# Nuclear energy straggling in a thick layer

## Statement

Ions of mass $M_1$ enter a target with a common energy $E_0$. The target contains $N$ atoms of mass $M_2$ per unit volume. After a path length $x$, measured along the trajectory, an ion has an energy $\mathcal E$ that differs from ion to ion. Angle brackets denote the average over ions at the same $x$. The mean energy and the straggling variance are

$$E=\langle\mathcal E\rangle,\qquad \Omega^2=\langle\mathcal E^2\rangle-E^2 .$$

The mean energy falls with $x$ and serves as a label for the path length. If $d\sigma$ is the cross section for transferring an energy between $T$ and $T+dT$ to a target atom, the nuclear stopping cross section and the straggling cross section are

$$S_n(\mathcal E)=\int T\,d\sigma,\qquad W(\mathcal E)=\int T^2\,d\sigma . \tag{1}$$

Two premises are used.

1. **Purely nuclear loss.** The ions lose energy in independent, elastic, nonrelativistic binary collisions with randomly placed atoms at rest. There is no electronic loss.
2. **Small spread.** Across the energy distribution at each $x$, the functions $S_n$ and $W$ may be replaced by their tangents at the mean energy, and $S_n>0$.

Under these premises the variance at mean energy $E$ is

$$\boxed{\;\Omega^2(E)=S_n(E)^2\int_E^{E_0}\frac{W(E')}{S_n(E')^3}\,dE'\;} \tag{2}$$

Power-law scattering is defined by

$$d\sigma=C\,\mathcal E^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le\gamma\mathcal E,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}, \tag{3}$$

with a constant $C>0$ and $0\le m<1$. For this cross section Eq. (2) becomes

$$\boxed{\;\Omega^2(E)=\frac{\gamma(1-m)}{4m(2-m)}\,E^{2-4m}\left(E_0^{4m}-E^{4m}\right)\;} \tag{4}$$

where the case $m=0$ is understood as a limit.

The numerical example is arsenic ($M_1$ = 74.92 amu) slowing from 60 keV to a mean energy of 52 keV in boron, treated as one species with $M_2$ = 10.81 amu. This gives $\gamma$ = 0.441. The scattering follows Eq. (3) with an assumed exponent $m$ = 1/3, so the widths quoted below are those of this model.

## The loss in one slice

Consider an ion that enters a slice of thickness $dx$ with energy $\mathcal E$. By premise 1, the number of collisions with a transfer between $T$ and $T+dT$ is a Poisson variable whose mean and variance both equal $N\,dx\,d\sigma$. The total loss $\tau$ in the slice is the sum of the transfers. Its mean is therefore $NS_n\,dx$ and its variance is $NW\,dx$. The square of the mean is of second order in $dx$, so to first order

$$\overline{\tau}=N S_n(\mathcal E)\,dx,\qquad \overline{\tau^2}=N W(\mathcal E)\,dx . \tag{5}$$

The bar denotes the average over collisions at a fixed incoming energy.

For the power law, the integrals in Eq. (1) give

$$S_n=\frac{C\gamma^{1-m}}{1-m}\,\mathcal E^{1-2m},\qquad W=\frac{C\gamma^{2-m}}{2-m}\,\mathcal E^{2-2m},\qquad \frac{W}{S_n}=\frac{\gamma(1-m)}{2-m}\,\mathcal E . \tag{6}$$

## A wrong derivation

**The argument in this section is wrong, and so is its answer.** Its lines are labelled W1 to W4, and its variance is written $\Omega_{\rm w}^2$.

Cut the layer into thin slices. For a small spread, the mean energy changes in each slice by

$$dE=-N S_n(E)\,dx . \tag{W1}$$

The loss in that slice has the variance

$$\operatorname{Var}\tau=N W(E)\,dx . \tag{W2}$$

The collisions in different slices are independent, the argument continues, so the variances of the slices add:

$$d\Omega_{\rm w}^2=N W(E)\,dx . \tag{W3}$$

Eliminate $dx$ with (W1), integrate from the entrance, and insert Eq. (6):

$$\Omega_{\rm w}^2=\int_E^{E_0}\frac{W(E')}{S_n(E')}\,dE'=\frac{\gamma(1-m)}{2(2-m)}\left(E_0^2-E^2\right)\qquad\text{(wrong)}. \tag{W4}$$

For the arsenic example this yields the wrong values $\Omega_{\rm w}^2$ = 79.0 keV² and $\Omega_{\rm w}$ = 8.89 keV.

## The symptom

Equation (W4) has the dimension of an energy squared and vanishes at $E=E_0$, so neither check exposes it. The case $m=0$ does, because it can be solved without premise 2.

Write $t=T/\mathcal E$ for the fraction of the energy lost in a collision. For $m=0$ the cross section is $d\sigma=C\,dt/t$ on $0<t\le\gamma$, whatever the energy of the ion. Each collision multiplies $\mathcal E^k$ by $(1-t)^k$, so each moment obeys an equation of its own:

$$\frac{d\langle\mathcal E^k\rangle}{dx}=-NC\,\langle\mathcal E^k\rangle\int_0^\gamma\frac{1-(1-t)^k}{t}\,dt .$$

The integral equals $\gamma$ for $k=1$ and $2\gamma-\gamma^2/2$ for $k=2$. Define the logarithmic energy loss

$$u=\ln(E_0/E).$$

The first moment gives $u=NC\gamma x$. The second gives $\langle\mathcal E^2\rangle=E_0^2\,e^{-(2-\gamma/2)u}=E^2e^{\gamma u/2}$. The variance that follows from premise 1 alone is thus

$$\Omega^2=E^2\left(e^{\gamma u/2}-1\right)\qquad(m=0), \tag{7}$$

whereas (W4) gives $\Omega_{\rm w}^2=\tfrac14\gamma E^2\left(e^{2u}-1\right)$.

**The disagreement survives when the spread is made small.** Let $\gamma\to0$ at fixed $u$. By Eq. (7), $\Omega/E$ tends to zero. For $m=0$ the function $S_n$ is linear, and $\langle W\rangle=W(E)\,(1+\Omega^2/E^2)$ tends to $W(E)$, so premise 2 is satisfied in this limit. A correct small-spread formula must then agree with Eq. (7). Instead,

$$\lim_{\gamma\to0}\frac{\Omega_{\rm w}^2}{\Omega^2}=\frac{e^{2u}-1}{2u}>1\qquad(u>0). \tag{8}$$

When the mean energy has been halved, this ratio is 2.16. The discrepancy therefore comes from a step of the argument and cannot be blamed on premise 2.

**The wrong variance also outgrows the available energy.** Every ion has $0\le\mathcal E\le E_0$, so $\langle\mathcal E^2\rangle\le E_0E$ and

$$\Omega^2\le E\,(E_0-E). \tag{9}$$

For $m=0$, (W4) breaks this bound once $E<\gamma E_0/(4-\gamma)$. As $E\to0$ it tends to $\gamma E_0^2/4$, which assigns a finite spread to ions whose energies are non-negative and have a vanishing mean. The variance must be able to decrease along the path, and (W3) contains no term that can decrease it.

## The faulty line

Lines (W1) and (W2) follow from Eq. (5) and premise 2. The fault is in **(W3)**. An ion leaves a slice with energy $\mathcal E-\tau$, and the variance of this difference is

$$\operatorname{Var}(\mathcal E-\tau)=\operatorname{Var}\mathcal E+\operatorname{Var}\tau-2\operatorname{Cov}(\mathcal E,\tau).$$

Line (W3) omits the covariance. The atoms in different slices are placed independently, but the losses are correlated: earlier losses fix the energy with which an ion arrives, and that energy fixes its mean loss in the next slice. By Eq. (5),

$$\operatorname{Cov}(\mathcal E,\tau)=N\,dx\,\operatorname{Cov}\big(\mathcal E,S_n(\mathcal E)\big).$$

This is of first order in $dx$, like the term that was kept.

The effect of the omitted term can be isolated by following ions that slow down without fluctuations. An ion that goes from $E'$ to $E$ covers the path

$$\ell=\frac1N\int_E^{E'}\frac{dE''}{S_n(E'')}.$$

A second ion starts at $E'+\delta E'$ and ends at $E+\delta E$ after the same path. Holding $\ell$ fixed requires, to first order, $\delta E'/S_n(E')=\delta E/S_n(E)$, or

$$\delta E=\frac{S_n(E)}{S_n(E')}\,\delta E' . \tag{10}$$

An energy difference created at $E'$ arrives at $E$ multiplied by $S_n(E)/S_n(E')$, and a variance arrives multiplied by the square of this factor. If the stopping rises with energy, the faster ion loses more and the difference shrinks. If the stopping falls with energy, the difference grows. Line (W3) sets the factor to one.

## The mended derivation

Across a slice, $\mathcal E$ changes by $-\tau$ and $\mathcal E^2$ changes by $-2\mathcal E\tau+\tau^2$. Average first over the collisions with Eq. (5), and then over the incoming energies:

$$\frac{dE}{dx}=-N\langle S_n\rangle,\qquad \frac{d\langle\mathcal E^2\rangle}{dx}=N\langle W\rangle-2N\langle\mathcal E S_n\rangle .$$

Subtracting $d(E^2)/dx=-2NE\langle S_n\rangle$ from the second equation gives

$$\frac{d\Omega^2}{dx}=N\langle W\rangle-2N\big\langle(\mathcal E-E)\,S_n(\mathcal E)\big\rangle . \tag{11}$$

Now apply premise 2. Put $S_n(\mathcal E)=S_n(E)+(\mathcal E-E)\,dS_n/dE$, and likewise for $W$. Since $\langle\mathcal E-E\rangle=0$, the averages $\langle S_n\rangle$ and $\langle W\rangle$ reduce to $S_n(E)$ and $W(E)$, and the last average in Eq. (11) reduces to $\Omega^2\,dS_n/dE$. Hence

$$\frac{dE}{dx}=-NS_n(E),\qquad \frac{d\Omega^2}{dx}=NW(E)-2N\,\frac{dS_n}{dE}\,\Omega^2 . \tag{12}$$

The second of these equations replaces (W3). Dividing it by the first removes $x$ and $N$:

$$\frac{d\Omega^2}{dE}-\frac{2}{S_n}\frac{dS_n}{dE}\,\Omega^2=-\frac{W}{S_n}.$$

This linear equation has the integrating factor $S_n^{-2}$, which turns it into

$$\frac{d}{dE}\left(\frac{\Omega^2}{S_n^2}\right)=-\frac{W}{S_n^3}.$$

Integrate from $E$ to $E_0$ with $\Omega^2(E_0)=0$:

$$\Omega^2(E)=\int_E^{E_0}\left[\frac{S_n(E)}{S_n(E')}\right]^2\frac{W(E')}{S_n(E')}\,dE' . \tag{13}$$

This proves Eq. (2). Each slice contributes the same variance $(W/S_n)\,dE'$ as in (W4), now weighted by the square of the factor in Eq. (10).

For the power law the weight is $(E/E')^{2-4m}$, and Eq. (6) gives

$$\Omega^2=\frac{\gamma(1-m)}{2-m}\,E^{2-4m}\int_E^{E_0}E'^{\,4m-1}\,dE' .$$

For $m>0$ the integral is $(E_0^{4m}-E^{4m})/4m$, which proves Eq. (4). For $m=0$ it equals $u$, so

$$\Omega^2=\tfrac12\gamma\,u\,E^2\qquad(m=0). \tag{14}$$

Both symptoms have disappeared. Equation (14) is the term of first order in $\gamma$ of Eq. (7). It also obeys the bound (9), because $u\le(E_0-E)/E$ and $\gamma\le1$.

How do the wrong and the mended variance compare with the exact one as the ions slow down toward rest? The plot shows all three and the bound (9) against $E/E_0$ for $m=0$ and $\gamma$ = 0.441, with the ions entering at the right. The mended variance follows the exact one through a maximum and back to zero, whereas (W4) keeps growing and breaks the bound below $E/E_0$ = 0.124.

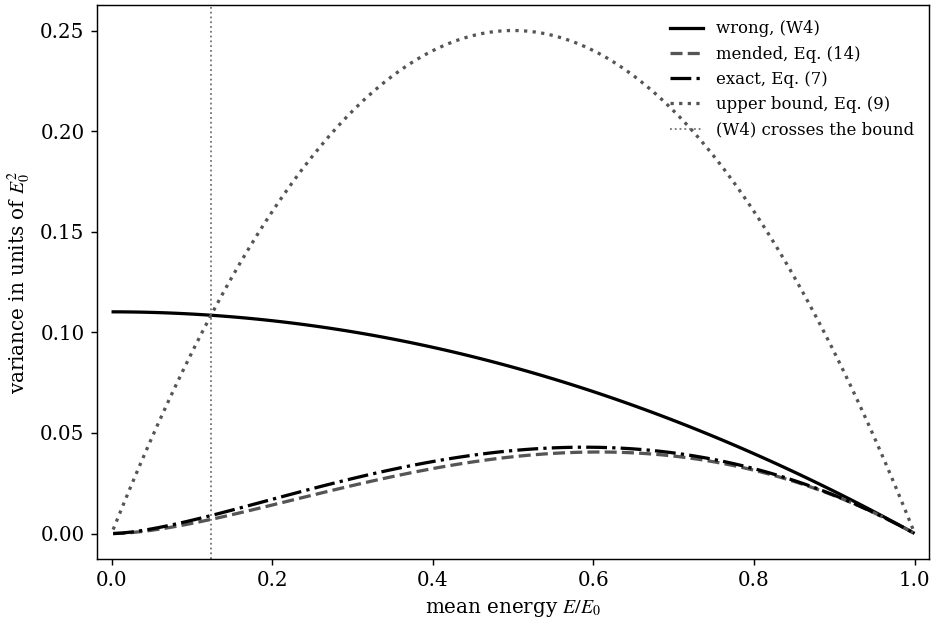

Splitting the integral in Eq. (13) at an intermediate energy $E_1$ gives the rule for joining two layers of the same target:

$$\Omega^2_{E_0\to E}=\left[\frac{S_n(E)}{S_n(E_1)}\right]^2\Omega^2_{E_0\to E_1}+\Omega^2_{E_1\to E}. \tag{15}$$

Each variance here is that of Eq. (2) for ions that enter the indicated interval with a common energy.

## Size of the error

The weight in Eq. (13) fixes the sign of the error. If $S_n$ rises with energy throughout the interval, the weight is below one and (W4) is too large. If $S_n$ falls with energy, (W4) is too small. If $S_n$ is constant, the two formulas coincide, so a test at $m=1/2$ cannot reveal the slip.

For the power law, dividing (W4) by Eq. (4) gives

$$\frac{\Omega_{\rm w}^2}{\Omega^2}=2m\,\frac{e^{2u}-1}{e^{4mu}-1}=1+(1-2m)\,u+O(u^2). \tag{16}$$

The ratio is independent of $C$, $N$ and $\gamma$. It tends to one for a thin layer, and its leading departure from one is the logarithmic slope of the stopping, $1-2m$, times the logarithmic energy loss.

For arsenic slowing from 60 keV to 52 keV in boron, $u$ = 0.143. With the assumed $m=1/3$, the weight in Eq. (13) runs from 0.909 for the first slice to one for the last. Equation (4) gives

$\Omega^2$ = 75.2 keV² and $\Omega$ = 8.67 keV,

against the wrong values of 79.0 keV² and 8.89 keV. **The slip overestimates the variance by 5.1 % and the width by 2.5 %.** The first-order term of Eq. (16) gives 4.8 % for the variance.

To apply Eq. (15), split the layer at $E_1$ = 56 keV. The first part generates 40.0 keV² and the second 37.1 keV². Their plain sum, 77.1 keV², repeats the slip at the joint. Multiplying the first contribution by the weight 0.952 before adding restores 75.2 keV².

The table gives the results for the same masses and energies with several assumed exponents. The row $m=0$ uses Eq. (14).

| $m$ | $\Omega$ (keV) | $\Omega_{\rm w}$ (keV), wrong | Error in variance (%) | Error in width (%) |
|---|---|---|---|---|
| 0 | 9.23 | 9.94 | 15.8 | 7.6 |
| 1/4 | 8.86 | 9.20 | 7.7 | 3.8 |
| 1/3 | 8.67 | 8.89 | 5.1 | 2.5 |
| 1/2 | 8.11 | 8.11 | 0 | 0 |
| 2/3 | 7.21 | 7.03 | -4.9 | -2.5 |

For $m=0$, Eq. (7) separates the effect of premise 2 from that of the slip. It gives 86.6 keV². The mended small-spread value, 85.3 keV², lies 1.6 % below this, while the wrong value, 98.7 keV², lies 14.0 % above it.

For $m=1/3$ the relative spread is $\Omega/E$ = 0.167, and the width exceeds the mean loss of 8.0 keV. A Gaussian with this mean and width would place 18 % of the ions above $E_0$, which premise 1 forbids. The energy distribution in the example is therefore not Gaussian, and $\Omega$ is to be read as its standard deviation, which Eqs. (11) to (13) give without assuming a Gaussian shape.